# How strong must an unrecorded clean be to explain a PVD chamber's fourfold via-open risk?

**Question.** Wafers from one PVD chamber have four times the via-open risk of wafers from the other chambers in the same tool group. The clean that preceded deposition was not recorded. Some clean conditions may have fed the suspect chamber more often than the others, and the same conditions may raise the risk of an open via. How much of the observed ratio can such a hidden factor produce? How strong would it have to be if the chamber itself had no effect?

---

**Answer.** Two strengths settle the matter: $a$, which links the clean to the chamber, and $b$, which links the clean to failure. Together they can inflate the failure ratio by at most

$$B(a,b)=\frac{ab}{a+b-1}.$$

To explain away an observed ratio $R>1$ with $a=b$, both must be at least $R+\sqrt{R(R-1)}$. The derivation follows, with the two strengths defined first, because the bound depends on their definitions.

## Premises and definitions

Let $e=1$ denote the suspect chamber and $e=0$ the group of other chambers. Let $u$ run over a finite set of clean conditions, and write

- $p_u$ for the fraction of suspect-chamber wafers that had clean $u$,
- $q_u$ for the same fraction among wafers of the other chambers,
- $r_e(u)$ for the via-open risk that wafers with clean $u$ would have if they were sent to $e$.

Thus $\sum_u p_u=\sum_u q_u=1$. Conditions that occur in neither group are dropped. The premises are:

1. The clean comes before the chamber choice, so the chamber does not change $u$.
2. Among wafers with the same clean, those actually sent to $e$ have the risk $r_e(u)$. In other words, the clean is the one hidden factor that makes the two groups incomparable.
3. Every remaining condition has $q_u>0$, and all risks $r_e(u)$ are positive.
4. All risks are probabilities, not estimates from a finite sample.

The strength of the link between clean and chamber is

$$a=\max_u\frac{p_u}{q_u}.$$

It satisfies $a\ge1$: if every $p_u$ were smaller than $q_u$, the two sums could not both equal 1.

The strength of the link between clean and failure is the largest risk ratio between two cleans at a fixed chamber group:

$$b=\max_{e}\frac{\max_u r_e(u)}{\min_u r_e(u)}\ge1.$$

For a clean with two states, let $u=1$ be the state that is more frequent in the suspect chamber. Then $p_1/q_1\ge1$ while $(1-p_1)/(1-q_1)\le1$, so $a=p_1/q_1$.

By premise 2 and the law of total probability, the observed risks and their ratio are

$$P_1=\sum_u p_u r_1(u),\qquad P_0=\sum_u q_u r_0(u),\qquad R=\frac{P_1}{P_0}.$$

## Step 1: Separate the chamber effect from the clean

A causal risk ratio compares the same wafers under both chamber choices. For the wafers that went to the suspect chamber, and for those that went elsewhere, it is respectively

$$T_1=\frac{\sum_u p_u r_1(u)}{\sum_u p_u r_0(u)},\qquad
T_0=\frac{\sum_u q_u r_1(u)}{\sum_u q_u r_0(u)}.$$

Divide $R$ by each of them. In the first case the numerator $\sum_u p_ur_1(u)$ cancels, and in the second the denominator $\sum_u q_ur_0(u)$ cancels:

$$\frac{R}{T_1}=\frac{\sum_u p_u r_0(u)}{\sum_u q_u r_0(u)},\qquad
\frac{R}{T_0}=\frac{\sum_u p_u r_1(u)}{\sum_u q_u r_1(u)}.$$

Both quotients have the same form. One risk function $r(u)$ is averaged over two different mixtures of cleans:

$$Q=\frac{\sum_u p_u r(u)}{\sum_u q_u r(u)}.$$

A bound on $Q$ that uses $a$ and $b$ alone therefore covers both cases.

## Step 2: Reduce any number of cleans to two averages

Let $m=\min_u r(u)$, $M=\max_u r(u)$ and $k=M/m$. By the definition of $b$, $1\le k\le b$.

If $k=1$, the risk does not depend on the clean and $Q=1$. This respects the claimed bound, because

$$B(a,b)-1=\frac{ab-a-b+1}{a+b-1}=\frac{(a-1)(b-1)}{a+b-1}\ge0.$$

If $k>1$, put each risk on a scale from 0 to 1:

$$s_u=\frac{r(u)-m}{M-m},\qquad r(u)=m\,[1+(k-1)s_u],\qquad 0\le s_u\le1.$$

Define the averages $x=\sum_u p_us_u$ and $y=\sum_u q_us_u$. Since the fractions sum to 1 in each group, the common factor $m$ cancels and

$$Q=\frac{1+(k-1)x}{1+(k-1)y}.$$

The details of the individual cleans now enter through $x$ and $y$ alone.

## Step 3: Maximise the ratio

The definition of $a$ gives $p_u\le a\,q_u$ for every clean. Multiplying by $s_u\ge0$ and summing gives $x\le ay$, or $y\ge x/a$. The denominator of $Q$ increases with $y$, so replacing $y$ by its lower limit cannot reduce the ratio:

$$Q\le \phi(x)=\frac{1+(k-1)x}{1+(k-1)x/a}.$$

The quotient rule gives

$$\phi'(x)=\frac{(k-1)(1-1/a)}{[1+(k-1)x/a]^2}\ge0.$$

Since $x$ is an average of numbers between 0 and 1, it is at most 1. Hence

$$Q\le\phi(1)=\frac{k}{1+(k-1)/a}=\frac{ak}{a+k-1}.$$

This last expression does not decrease with $k$, because

$$\frac{\partial}{\partial k}\,\frac{ak}{a+k-1}=\frac{a(a-1)}{(a+k-1)^2}\ge0.$$

With $k\le b$ it follows that

$$\boxed{\,Q\le B(a,b)=\frac{ab}{a+b-1}\,}$$

and therefore

$$T_1\ge\frac{R}{B(a,b)},\qquad T_0\ge\frac{R}{B(a,b)}.$$

## Step 4: Extend the bound to all wafers together

Let $f$ be the fraction of all wafers that went to the suspect chamber. The causal ratio for the whole population is

$$T=\frac{f\sum_u p_ur_1(u)+(1-f)\sum_u q_ur_1(u)}
{f\sum_u p_ur_0(u)+(1-f)\sum_u q_ur_0(u)}.$$

In the numerator, substitute $\sum_u p_ur_1(u)=T_1\sum_u p_ur_0(u)$ and $\sum_u q_ur_1(u)=T_0\sum_u q_ur_0(u)$. This gives

$$T=\lambda T_1+(1-\lambda)T_0,\qquad
\lambda=\frac{f\sum_u p_ur_0(u)}{f\sum_u p_ur_0(u)+(1-f)\sum_u q_ur_0(u)}.$$

The weight $\lambda$ lies between 0 and 1, so $T$ lies between $T_1$ and $T_0$. Hence $T\ge R/B(a,b)$ as well.

## Step 5: Show that the bound can be reached

Take two clean states and $a>1$. Let every suspect-chamber wafer have state 1, and let a fraction $1/a$ of the other wafers have it:

$$p_1=1,\quad p_0=0,\qquad q_1=\frac1a,\quad q_0=1-\frac1a.$$

The largest ratio $p_u/q_u$ is then $a$. Let state 1 carry $b$ times the risk of state 0, so that $r(1)=b\,r(0)$, with $r(0)$ small enough that $r(1)\le1$. Then

$$Q=\frac{b\,r(0)}{\left[\dfrac ba+1-\dfrac1a\right]r(0)}=\frac{ab}{a+b-1}.$$

If $a=1$, the constraints $p_u\le q_u$ and the equal sums force $p_u=q_u$, which gives $Q=1=B(1,b)$. No smaller bound in terms of $a$ and $b$ can therefore hold for all cases allowed by the premises.

## Step 6: Find what it takes to explain the ratio away

Explaining away means that the chamber has no causal effect in the population considered, so its causal ratio is 1. The bound then requires $R\le B(a,b)$. Multiplying by the positive number $a+b-1$ gives $ab\ge R(a+b-1)$. Moving all terms to the left and adding $R^2$ to both sides produces

$$(a-R)(b-R)\ge R(R-1).$$

For $R>1$ the right side is positive, so the two factors on the left have the same sign. Suppose both were negative. Since $a,b\ge1$, neither $R-a$ nor $R-b$ could exceed $R-1$. Their product would be at most $(R-1)^2$, which is smaller than $R(R-1)$. This contradicts the inequality, so both factors are positive:

$$a>R\qquad\text{and}\qquad b>R.$$

Each link must thus be stronger than the observed ratio itself. For a given $a>R$, division by $a-R$ gives the required strength of the other link:

$$b\ge R+\frac{R(R-1)}{a-R}=\frac{R(a-1)}{a-R}.$$

Now set $a=b=g$. The condition becomes $(g-R)^2\ge R(R-1)$ with $g>R$. Taking the positive root gives

$$\boxed{\,g\ge G=R+\sqrt{R(R-1)}\,}$$

For unequal strengths, $G$ is a threshold for the larger one. By Step 3, $B$ does not decrease with $b$, and by its symmetry it does not decrease with $a$. Hence $R\le B(a,b)\le B(g,g)$ with $g=\max(a,b)$, and so $\max(a,b)\ge G$. The smaller strength may lie below $G$ if the larger one compensates according to the trade-off above.

## Numerical illustration: the PVD chamber and its preceding clean

Take a via-open risk per wafer of $P_1=$ 0.04 in the suspect chamber and $P_0=$ 0.01 in the others. These are given probabilities for a model tool group. The observed ratio is

$$R=\frac{P_1}{P_0}=4,$$

and the threshold for equal strengths is

$$G=R+\sqrt{R(R-1)}=7.46.$$

If the chamber is harmless and the two links are equally strong, some clean condition must be at least 7.46 times as frequent before the suspect chamber as before the others. The riskiest clean must also carry at least 7.46 times the risk of the safest.

The construction of Step 5 shows what this limiting case looks like. Both chamber groups have the same risk for a given clean:

| Clean state | Share, suspect chamber | Share, other chambers | Via-open risk |
|---|---:|---:|---:|
| 1 | 100 % | 13.4 % | 4 % |
| 0 | 0 % | 86.6 % | 0.536 % |

Averaging the last column over the suspect chamber's shares gives 4 %. Averaging it over the other chambers' shares gives 1 %. The observed risks are reproduced, although the chamber does nothing.

Now suppose that process knowledge limits the hidden clean to the assumed strengths $a\le$ 5 and $b\le$ 6. Both limits exceed $R$, but both lie below $G$. The largest possible inflation is

$$B=\frac{ab}{a+b-1}=3,$$

so the causal ratio of the chamber is at least

$$\frac RB=1.33.$$

This is greater than 1. Within the model, the clean cannot account for the whole signal. With $a$ at its limit, a harmless chamber would require $b\ge$ 16, which is above the assumed limit.

How strong must the link between clean and failure be, for each strength of the link between clean and chamber, if the chamber is harmless? The curve gives the least $b$ required at each $a$, with the observed ratio held at $R=$ 4. It falls as $a$ grows and passes through the equal-strength threshold, while the point for the assumed limits lies below it, where the clean alone cannot explain the signal.

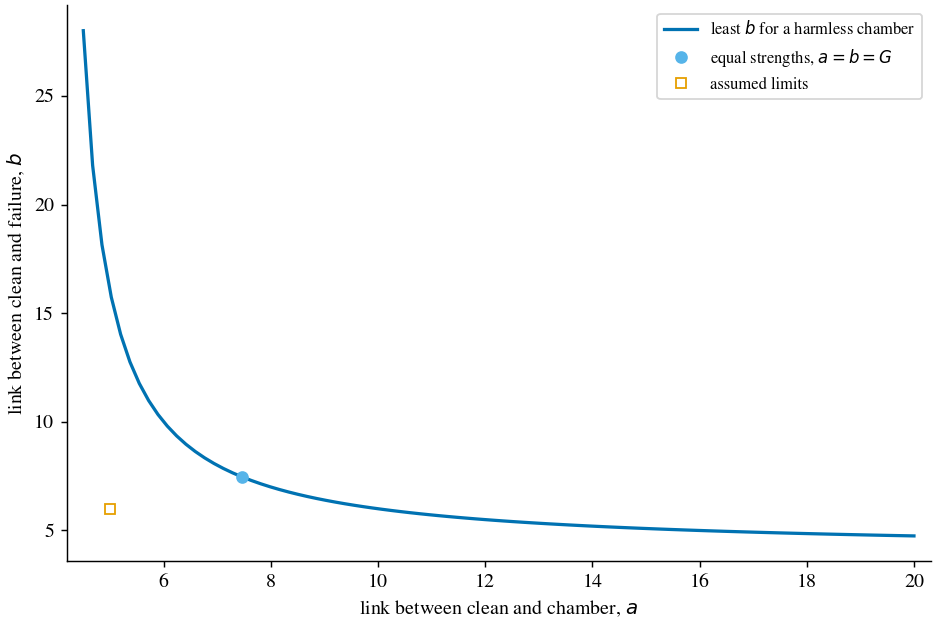

The same result can be stated as a risk. If the suspect chamber's wafers had gone to the other chambers, their via-open risk would have been $P_1/T_1\le BP_0=$ 3 %, compared with the observed 4 %. Under the stated premises and assumed limits, the suspect chamber therefore adds at least 1 percentage points of via-open risk to the wafers it processed.